\section*{How does the gain of a multiplication register respond to clock drift, and would a shorter register help?}

\textbf{Question.} I am modelling the multiplication register of a photon-counting CCD. In each of its $S$ stages an electron frees one more electron by impact ionisation with probability $p$, and $p$ grows with the clock amplitude $V$ as $\exp(V/V_0)$, where $V_0=1.5$~V. I assume $S=600$ stages and an amplitude set for a mean gain $G=1000$. The amplitude drifts by $\delta=10$~mV, which changes $p$ by about 0.67\%. What happens to the gain, and to its sensitivity to the drift, if I

\begin{enumerate}
\item let the amplitude drift up, or down;
\item lower the amplitude until the gain is 100;
\item halve the number of stages at the same amplitude;
\item halve the number of stages and restore the gain;
\item double $V_0$ at the same $p$;
\item let the two halves of the register drift in opposite directions?
\end{enumerate}

How can I predict the sign and size before calculating? And how much drift is allowed if the gain must stay within 1\%?

\bigskip
\textbf{Answer.} For small $p$ and a small gain change, the fractional change of the gain is close to $(\delta/V_0)\ln G$. The number of stages enters this estimate through $G$ and not separately. The derivation follows, and then your six cases; all numbers belong to your model register with its assumed $S$ and $G$.

\subsection*{Gain and sensitivity}

Take these premises. Each electron entering a stage frees either one new electron or none, independently of the others, and a new electron starts multiplying in the next stage. No charge is lost or added in any other way. The probability $p$ does not depend on the size of the charge packet and stays below 1, and $V_0$ is independent of $V$. The amplitude is constant while a packet crosses the register and, except in case 6, is the same at all stages.

If $n$ electrons enter a stage, the number of new ones is binomial with mean $np$, so on average $n(1+p)$ leave. Averaging over $n$ shows that each stage multiplies the mean charge by $1+p$. The mean gain, defined as the mean number of output electrons per input electron, is therefore
\begin{equation}
G=(1+p)^S .
\label{eq:gain}
\end{equation}
Define the sensitivity as $\kappa=d\ln G/dV$. Since $\ln G=S\ln(1+p)$ and $dp/dV=p/V_0$,
\begin{equation}
\kappa=\frac{Sp}{(1+p)V_0}=r\,\frac{\ln G}{V_0},
\qquad
r=\frac{p}{(1+p)\ln(1+p)} .
\label{eq:kappa}
\end{equation}
To bound $r$, write $\ln(1+p)=\int_0^p dt/(1+t)$. The integrand lies above its final value and, being convex, below its chord. The integral thus lies between $p/(1+p)$ and $p(2+p)/[2(1+p)]$, which gives
\begin{equation}
\frac{1}{1+p/2}<r<1 .
\label{eq:bound}
\end{equation}
Expanding the logarithm gives $r=1-p/2+O(p^2)$. Your register has $p=G^{1/S}-1=1.16$\% and $\kappa=4.58~\mathrm{V}^{-1}$, which is 0.57\% below $\ln G/V_0=4.61~\mathrm{V}^{-1}$.

For a finite drift, replace $p$ by $p\,e^{\delta/V_0}$ in \eqref{eq:gain}:
\begin{equation}
\frac{G(V+\delta)}{G(V)}=\left[1+\frac{p}{1+p}\left(e^{\delta/V_0}-1\right)\right]^S .
\label{eq:finite}
\end{equation}
Primes will mark values after a change. With the law $p(V)$ unchanged, reaching a gain $G'$ with $S'$ stages takes the amplitude shift
\begin{equation}
\Delta V=V_0\ln\frac{p'}{p},
\qquad
p'=(G')^{1/S'}-1 .
\label{eq:shift}
\end{equation}

\subsection*{1. Drift up or down}

\emph{Reasoning.} For small $p$, $\ln G\approx Sp$, so $\ln G$ changes by the same fraction as $p$, about $\delta/V_0$. The fractional change of $G$ is larger by the factor $\ln G=6.91$. Expect about 4.6\%, with the sign of the drift. The rise should exceed the fall, because $G$ is convex in $V$:
\begin{equation}
\frac{1}{G}\frac{d^2G}{dV^2}=\kappa^2+\frac{d\kappa}{dV},
\qquad
\frac{d\kappa}{dV}=\frac{Sp}{(1+p)^2V_0^2}>0 .
\label{eq:curv}
\end{equation}
To second order, the rise minus the fall is $(\kappa^2+d\kappa/dV)\delta^2$, or 0.24 percentage points.

\emph{Calculation.} Equation \eqref{eq:finite} gives a rise of 4.70\% for $+\delta$ and a fall of 4.46\% for $-\delta$. They differ by 0.24 percentage points.

\subsection*{2. A lower gain}

\emph{Reasoning.} Going from 1000 to 100 reduces $\ln G$ to two thirds of its value, so the sensitivity should also fall to about two thirds. So should $p$, which means lowering the amplitude by about $V_0\ln(3/2)=0.608$~V.

\emph{Calculation.} Equation \eqref{eq:shift} gives $p'=0.770$\% and an amplitude lower by 0.611~V. From \eqref{eq:kappa}, $\kappa'/\kappa=0.668$, and the upward drift now raises the gain by 3.12\%. Giving up a factor of ten in gain removes about one third of the sensitivity.

\subsection*{3. Half the stages, same amplitude}

\emph{Reasoning.} The probability $p$ is unchanged, and each stage contributes equally to $\ln G$ and to $\kappa$. Both are therefore halved: the gain becomes its square root, and so does the ratio in \eqref{eq:finite}.

\emph{Calculation.} With $S'=300$, the gain is 31.6, the sensitivity is $2.29~\mathrm{V}^{-1}$, and the upward drift raises the gain by 2.32\%.

\subsection*{4. Half the stages, same gain}

\emph{Reasoning.} To keep $\ln G\approx Sp$ fixed, $p$ must about double, which takes an extra $V_0\ln2=1.04$~V. The quantity $\ln G/V_0$ is unchanged, so any change of $\kappa$ comes from $r\approx1-p/2$. Doubling $p$ should lower $\kappa$ by a fraction near $p/2$, or 0.579\%.

\emph{Calculation.} Equal gains require $1+p'=(1+p)^2$, so $p'=p(2+p)$. Equations \eqref{eq:shift} and \eqref{eq:kappa} then give
\begin{equation}
\Delta V=V_0\ln(2+p),
\qquad
\frac{\kappa'}{\kappa}=1-\frac{p}{2(1+p)} .
\label{eq:half}
\end{equation}
The amplitude rises by 1.05~V and the sensitivity falls by 0.572\%. The upward drift raises the gain by 4.67\%, against 4.70\% before. Restoring the gain has thus undone nearly all the improvement of case 3. Further shortening has limited effect too: since $p<1$, \eqref{eq:bound} gives $r>2/3$, so no number of stages brings $\kappa$ below two thirds of $\ln G/V_0$.

Shortening the register at the same amplitude ($p=1.16$\%) is compared in the figure with shortening it at the same gain ($G=1000$), both for $V_0=1.5$~V. At the same amplitude the sensitivity falls in proportion to the number of stages $S'$. With the gain restored it stays close to $\ln G/V_0$ until only a few tens of stages remain, and even at ten stages, where $p'$ has almost reached 1, it is still $3.33~\mathrm{V}^{-1}$.

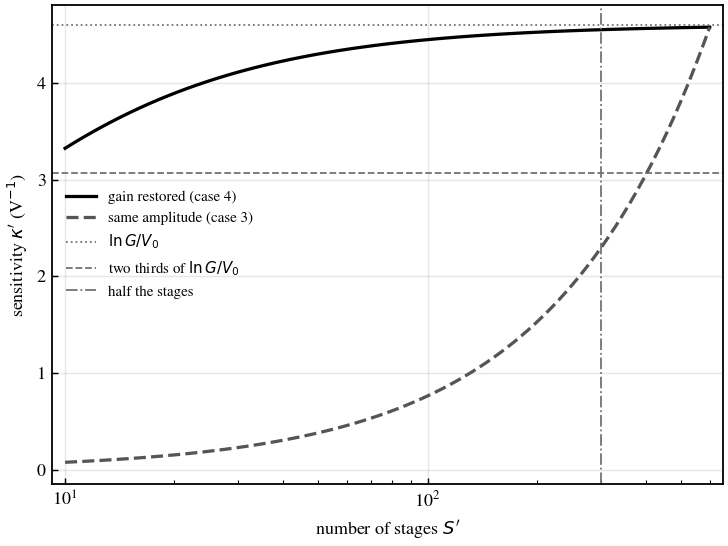

\subsection*{5. Twice the voltage scale}

\emph{Reasoning.} At the same $p$ and $S$ the gain is unchanged. The drift enters \eqref{eq:finite} through $\delta/V_0$, so doubling $V_0$ is equivalent to halving the drift. Expect half the sensitivity and about half the gain change.

\emph{Calculation.} With $V_0'=3.0$~V, the sensitivity is $2.29~\mathrm{V}^{-1}$ and the upward drift raises the gain by 2.32\%. This is the sensitivity of case 3, now at the full gain.

\subsection*{6. Opposite drifts in the two halves}

\emph{Reasoning.} Let half the stages see $V+\delta$ and the others $V-\delta$. Since $\ln G$ is a sum of one term per stage, the first-order changes cancel. By \eqref{eq:curv} each term is convex in $V$, so the remainder is a rise. To second order it is $\tfrac12(d\kappa/dV)\delta^2$, which for small $p$ is about $\tfrac12(\delta/V_0)^2\ln G$, or 0.0154\%.

\emph{Calculation.} Pair each stage of one half with a stage of the other. A pair multiplies the mean charge by $(1+pe^{\delta/V_0})(1+pe^{-\delta/V_0})$, so
\begin{equation}
\frac{G'}{G}=\left[1+\frac{2p}{(1+p)^2}\left(\cosh\frac{\delta}{V_0}-1\right)\right]^{S/2} .
\label{eq:opposite}
\end{equation}
The gain rises by 0.0151\%. To first order, the gain responds to the drift averaged over the stages.

\subsection*{The allowed drift}

Return to a drift common to all stages, and let $\varepsilon=1$\% be the tolerance on the gain. To first order the condition is
\begin{equation}
|\delta|\le\frac{\varepsilon}{\kappa}\approx\frac{\varepsilon V_0}{\ln G},
\label{eq:tol}
\end{equation}
with $\varepsilon/\kappa=2.18$~mV. Putting $G'=(1\pm\varepsilon)G$ and $S'=S$ into \eqref{eq:shift} gives the finite limits, 2.17~mV upward and 2.20~mV downward.

If the drift stays at 10~mV, the gain has to be reduced instead. The upward drift sets the limit, because the rise exceeds the fall, and by \eqref{eq:finite} the rise grows with $p$. Setting that ratio equal to $1+\varepsilon$, solving for $p/(1+p)$ and using \eqref{eq:gain} gives
\begin{equation}
G_{\max}=\left[1-\frac{(1+\varepsilon)^{1/S}-1}{e^{\delta/V_0}-1}\right]^{-S}=4.43 .
\label{eq:gmax}
\end{equation}
To meet the tolerance at $G=1000$ with the same $S$ and $V_0$, the drift must be reduced by a factor of 4.6.